# Residual stress in the map from package loads to energy release rate

## Statement

Let $q=(F_x,F_y,F_z,M_x,M_y,M_z)^T$ be the load that a copper pillar exerts on a chip. A fixed crack in isotropic SiCOH has open, traction-free faces. The package is linear elastic, with small displacements and fixed supports. Each component of $q$ acts through a fixed traction distribution per unit of that component, and no other load acts on the package. At one point of the crack front, let $K=(K_I,K_{II},K_{III})^T$.

If the package is stress-free at $q=0$, then

$$G_q=q^TAq,\qquad A=B^THB,\qquad H=\frac1E\,\mathrm{diag}(1-\nu^2,\,1-\nu^2,\,1+\nu),$$

where $K=Bq$. The matrix $A$ is positive semidefinite with rank at most 3, or at most 2 in plane strain, where $K_{III}=0$.

Drop the stress-free premise: a fixed residual strain, smooth near the front, produces $K_0$ at $q=0$. Then

$$G=q^TAq+2K_0^THBq+K_0^THK_0 .$$

The first correction is the linear term $G_1=2K_0^THBq$; the last term, $G_0$, is of second order in $K_0$.

## Proof

**Where the assumption enters.** With a fixed traction distribution per unit of each component of $q$, and no other load, linearity gives $K=K_0+Bq$. Setting $K_0=0$ turns this affine map into $K=Bq$.

**Energy.** To leading order as $s\to0$, the traction of each mode at distance $s$ ahead of the front is $K_i/\sqrt{2\pi s}$. To leading order as $r\to0$, the displacement jump at distance $r$ behind it is $8H_{ii}K_i\sqrt{r/2\pi}$. Closing an advance $\Delta\to0$ gives

$$G=\lim_{\Delta\to0}\sum_i\frac{1}{2\Delta}\int_0^\Delta \frac{K_i}{\sqrt{2\pi s}}\,8H_{ii}K_i\sqrt{\frac{\Delta-s}{2\pi}}\,ds=K^THK,$$

because $\int_0^\Delta\sqrt{(\Delta-s)/s}\,ds=\pi\Delta/2$. Inserting $K_0+Bq$ gives the three terms. Replacing $K_0$ by $\varepsilon K_0$ and differentiating at $\varepsilon=0$ gives $G_1$.

**Rank.** $B$ has three rows, so $\mathrm{rank}\,A\le3$. Since $H$ is positive definite, $q^TAq=(Bq)^TH(Bq)\ge0$.

## Size under the pillar

The model has an assumed pillar radius $R=$ 25 µm and a crack parallel to the chip surface, with assumed half-width $a=$ 50 nm and centre $(x,y)=$ (15, 10) µm from the pillar axis. The front runs along $y$ and advances along $+x$; $+z$ points from chip to pillar. Moments act about the section centre at crack level.

With $S=\pi R^2$ and $I=SR^2/4$, the assumed beam-type tractions, with uniform direct shear, are

$$t=\begin{pmatrix}F_z/S+(yM_x-xM_y)/I\\F_x/S-yM_z/(2I)\\F_y/S+xM_z/(2I)\end{pmatrix}.$$

Locally the crack is treated as a straight crack in an unbounded body under uniform $t$. At distance $d$ ahead of its tip the traction is $t(a+d)/\sqrt{d(2a+d)}$, so $Bq=\sqrt{\pi a}\,t$. Likewise $K_0=\sqrt{\pi a}\,t_0$.

Assumed inputs are:

- $E=$ 10 GPa and $\nu=$ 0.25;
- forces $(F_x,F_y,F_z)=$ (10, 5, 40) mN;
- moments $(M_x,M_y,M_z)=$ (100, −200, 100) mN µm;
- residual tractions $t_0=$ (5, 2, 1) MPa, in the order of modes I, II, III.

The normal components of $t$, $t_0$ and their sum are positive, so the crack is open in all three states.

| Term | Value (mJ/m²) | Relative to $G_q$ (%) |
|---|---:|---:|
| $G_q$ | 17.1 | 100 |
| $G_1$ | 5.32 | 31.1 |
| $G_0$ | 0.447 | 2.61 |

In this model, omitting residual stress underestimates the full $G$ by 25.2 %. One additional linear solution at $q=0$ supplies $K_0$; the three stress-intensity functionals then become affine, and $G=(K_0+Bq)^TH(K_0+Bq)$ needs no new fracture run for each load that keeps the crack open.

The full $G$ is compared with its first-order form $G_q+\varepsilon G_1$ and with $G_q$ alone, as the residual tractions are scaled to $\varepsilon t_0$ while the pillar load, crack and elastic constants keep the values above. The linear term supplies most of the rise above $G_q$: the first-order line lies below the full $G$ by only 2.0 % at $\varepsilon=1$, and by 11 % at $\varepsilon=3$.

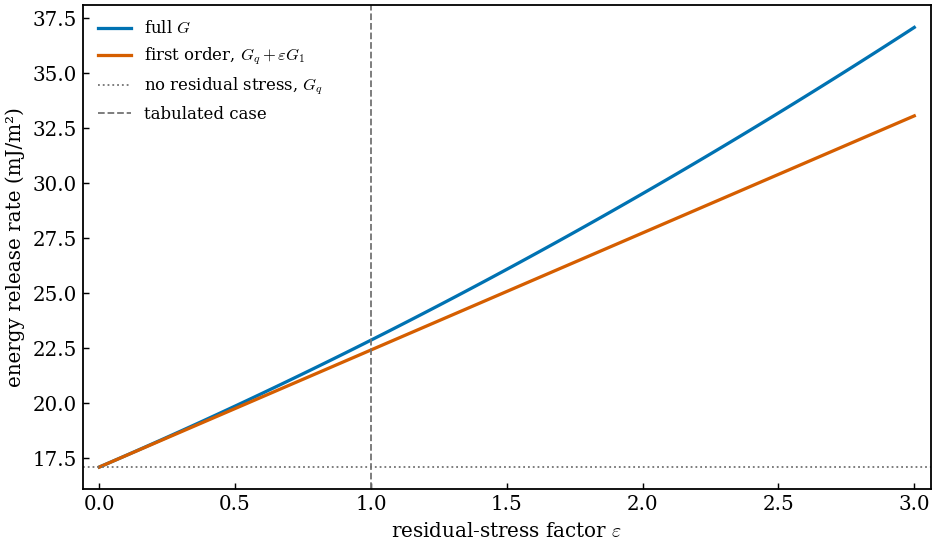

